# Capillary feeding limit of a wick-covered hot spot

## Statement

A disc-shaped heater of radius $R$ is covered by a liquid-filled wick of thickness $t$, permeability $K$ and pore radius $r_p$. Liquid enters at the rim, flows inward and evaporates uniformly from the top face. The largest heat flux **per heater area** that the wick can feed is

$$q_{\max}=\frac{8\,\sigma\,\rho_l\,h_{fg}\,K\,t}{\mu_l\,r_p\,R^2}. \tag{1}$$

Here $\sigma$ is the surface tension, $\rho_l$ the liquid density, $h_{fg}$ the latent heat per mass and $\mu_l$ the liquid viscosity. The corresponding total power is

$$Q_{\max}=\pi R^2 q_{\max}=\frac{8\pi\,\sigma\,\rho_l\,h_{fg}\,K\,t}{\mu_l\,r_p}, \tag{2}$$

which does not depend on $R$.

## Premises and conventions

- The flow is steady and obeys Darcy's law with constant properties. The speed $u(r)$ is counted positive toward the centre and is the volume flow per total wick cross-section, pores and solid together.
- The wick is filled over its full thickness, and the liquid pressure $p_l(r)$ is uniform across that thickness.
- All heater power goes into evaporation. The liquid arrives at saturation temperature.
- The vapour pressure $p_v$ is uniform, gravity contributes no pressure difference, and $p_l(R)=p_v$ at the rim.
- The pore mouths are circular with equal radius $r_p$, and the liquid wets them perfectly.

Two heat fluxes occur, and both are measured in W/m²:

| Symbol | Meaning | Reference area inside radius $r$ |
|---|---|---|
| $q$ | heat flux per heater area | $\pi r^2$ |
| $q_\times=\rho_l u h_{fg}$ | latent heat flux per wick cross-section | $2\pi r t$ |

## Model system

The example is a model of ammonia in a sintered nickel wick. Its fluid and wick properties are assumed, so the results belong to the model.

| Quantity | Value | Status |
|---|---|---|
| $R$ | 5 mm | given |
| $t$ | 0.25 mm | given |
| $\sigma$ | 0.02 N/m | assumed |
| $\rho_l$ | 600 kg/m³ | assumed |
| $h_{fg}$ | 1200 kJ/kg | assumed |
| $\mu_l$ | 1.5 × 10⁻⁴ Pa s | assumed |
| $K$ | 10⁻¹² m² | assumed |
| $r_p$ | 10 µm | assumed |

Equation (1) gives $q_{\max}=$ 76.8 W/cm², and equation (2) gives $Q_{\max}=$ 60.3 W.

## A wrong attempt

**This attempt is wrong, and so is its result (W4).**

The liquid carries latent heat toward the centre. The heat flux is $q$, so the liquid flow is set by

$$\rho_l\,u\,h_{fg}=q. \tag{W1}$$

Darcy's law then gives a constant pressure gradient,

$$\frac{dp_l}{dr}=\frac{\mu_l u}{K}=\frac{\mu_l q}{\rho_l h_{fg}K}. \tag{W2}$$

Integration from the centre to the rim gives

$$p_l(R)-p_l(0)=\frac{\mu_l q R}{\rho_l h_{fg}K}. \tag{W3}$$

Setting this drop equal to the largest capillary pressure, $2\sigma/r_p$, yields

$$q_{\text{wrong}}=\frac{2\,\sigma\,\rho_l\,h_{fg}\,K}{\mu_l\,r_p\,R}. \tag{W4}$$

For the model system this is 384 W/cm².

## The symptom

The thickness $t$ has disappeared. According to (W4), a wick of vanishing thickness would feed the same heater flux as a thick one. Yet the liquid must cross the rim through the area $2\pi Rt$, which vanishes with $t$, while the speed implied by (W1) and (W4),

$$u=\frac{2\sigma K}{\mu_l r_p R},$$

stays finite. The supply therefore goes to zero while the claimed evaporation does not.

A power balance at the rim shows the same contradiction at finite thickness. With (W1), the entering liquid can absorb $2\pi Rt\,q_{\text{wrong}}=$ 30.2 W by evaporating. The heater delivers $\pi R^2q_{\text{wrong}}=$ 302 W. The supplied fraction is $2t/R$, or 10 percent.

A check of units does not reveal the mistake, because $q$ and $q_\times$ have the same unit.

## The faulty line

The faulty line is (W1). Its left side is $q_\times$, the flux per wick cross-section. Its right side is $q$, the flux per heater area. What must agree is the power, which is flux times area:

$$2\pi r t\,q_\times(r)=\pi r^2 q
\quad\Longrightarrow\quad
q_\times(r)=\frac{r}{2t}\,q. \tag{3}$$

The two fluxes coincide at $r=2t$ and differ at every other radius with $r>0$. At the rim of the model system, operation at $q_{\max}$ corresponds to $q_\times(R)=$ 768 W/cm².

Equation (W4) does answer a different question. Take a straight wick of length $R$ and constant cross-section, fed at one end and evaporating at the other, with no evaporation between. Its liquid speed is constant, and (W4) is then its limiting flux per wick cross-section.

## Mended derivation

**Step 1: mass balance.** The liquid crossing the cylinder of radius $r$ replaces everything that evaporates inside it:

$$2\pi r t\,\rho_l u(r)=\int_0^r\frac{q}{h_{fg}}\,2\pi s\,ds=\frac{\pi r^2q}{h_{fg}}.$$

Hence

$$u(r)=\frac{q\,r}{2\rho_l h_{fg}t}. \tag{4}$$

The speed is zero at the centre and grows linearly toward the rim.

**Step 2: Darcy's law.** The liquid flows inward, so its pressure rises outward:

$$\frac{dp_l}{dr}=\frac{\mu_l u}{K}=\frac{\mu_l q\,r}{2\rho_l h_{fg}Kt}.$$

Integrating from $r$ to $R$ with $p_l(R)=p_v$ gives

$$p_v-p_l(r)=\frac{\mu_l q\,(R^2-r^2)}{4\rho_l h_{fg}Kt}. \tag{5}$$

The deficit is largest at $r=0$. The centre therefore reaches the capillary limit first.

**Step 3: capillary limit.** By the Young–Laplace law, a spherical meniscus of radius $a$ sustains $p_v-p_l=2\sigma/a$. With perfect wetting, the smallest radius that a pore mouth permits is $a=r_p$, so the largest sustainable deficit is

$$\Delta p_{\text{cap}}=\frac{2\sigma}{r_p}. \tag{6}$$

For the model system this is 4 kPa. Setting (5) at $r=0$ equal to (6),

$$\frac{\mu_l q_{\max}R^2}{4\rho_l h_{fg}Kt}=\frac{2\sigma}{r_p},$$

and solving for $q_{\max}$ gives (1). For $q>q_{\max}$, the deficit required at the centre exceeds (6), and no fully wetted steady state exists under the premises. $\blacksquare$

At the limit, (5) and the Young–Laplace law also fix the meniscus radius at every position:

$$a(r)=\frac{r_p}{1-r^2/R^2}.$$

It equals $r_p$ at the centre and diverges at the rim, where the liquid surface is flat.

## Check by mechanical power

The viscous dissipation in the wick follows from (4):

$$\int_0^R\frac{\mu_l u^2}{K}\,2\pi r t\,dr=\frac{\pi\mu_l q^2R^4}{8\rho_l^2h_{fg}^2Kt}.$$

The menisci draw liquid at the volume rate $q/(\rho_l h_{fg})$ per heater area from the rim pressure $p_v$ down to $p_l(r)$. With (5), the pumping power is

$$\int_0^R\bigl[p_v-p_l(r)\bigr]\frac{q}{\rho_l h_{fg}}\,2\pi r\,dr=\frac{\pi\mu_l q^2R^4}{8\rho_l^2h_{fg}^2Kt}.$$

The two powers agree, as steady Darcy flow requires.

## Size of the error

Dividing (W4) by (1) gives

$$\frac{q_{\text{wrong}}}{q_{\max}}=\frac{R}{4t}. \tag{7}$$

The wrong formula overstates the limit whenever $R>4t$. In the model system the factor is 5: the wrong attempt promises 384 W/cm², while the wick can feed 76.8 W/cm².

The same factor appears in the pressure. By (5), a fully wetted wick at $q_{\text{wrong}}$ would need a deficit of 20 kPa at the centre, against the available 4 kPa. The required deficit would exceed the available one throughout the region

$$r<R\sqrt{1-\frac{4t}{R}}, \tag{8}$$

which extends to 4.47 mm in the model system. This radius marks where the fully wetted solution violates the capillary limit. It does not predict the size of a dry patch, because drying changes the flow on which (5) rests.

The plot below shows the deficit that (5) requires for a fully wetted wick at the two heat fluxes, with $R=$ 5 mm, $t=$ 0.25 mm and the fluid and wick properties of the model system. At $q_{\max}$ the curve touches the capillary limit only at the centre. At $q_{\text{wrong}}$ it lies above the limit from the centre out to the bound in (8).

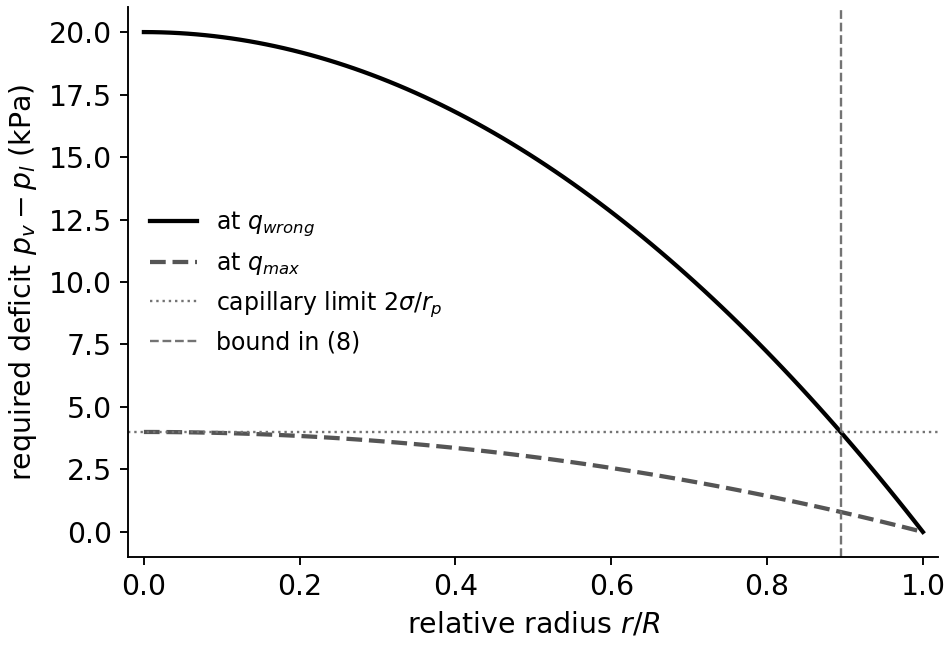

## Consequences for sizing

**Thickness and radius.** At fixed wick and liquid properties, doubling $t$ doubles $q_{\max}$, while doubling $R$ divides it by 4. The wrong formula predicts no change in the first case and a division by 2 in the second.

**Pore size.** For geometrically similar wicks, $K=c\,r_p^2$ with a fixed number $c$. Equation (1) then gives $q_{\max}\propto r_p$: the gain in permeability outweighs the loss in capillary pressure.

**Feed line outside the heater.** Let the same wick extend beyond the heater to a feed line at radius $b>R$, where the liquid pressure is $p_v$, and let nothing evaporate between $R$ and $b$. The whole supply crosses every cylinder in this annulus, so

$$u(r)=\frac{qR^2}{2\rho_l h_{fg}t\,r},\qquad R<r<b.$$

Darcy's law adds the pressure drop

$$\int_R^b\frac{\mu_l u}{K}\,dr=\frac{\mu_l qR^2}{2\rho_l h_{fg}Kt}\ln\frac bR.$$

Adding this to the drop under the heater and equating the sum to (6) gives

$$q_{\max}(b)=\frac{q_{\max}}{1+2\ln(b/R)}. \tag{9}$$

With the feed line at $b=$ 10 mm, the limit of the model system becomes 32.2 W/cm². For $b=R$, equation (9) returns (1).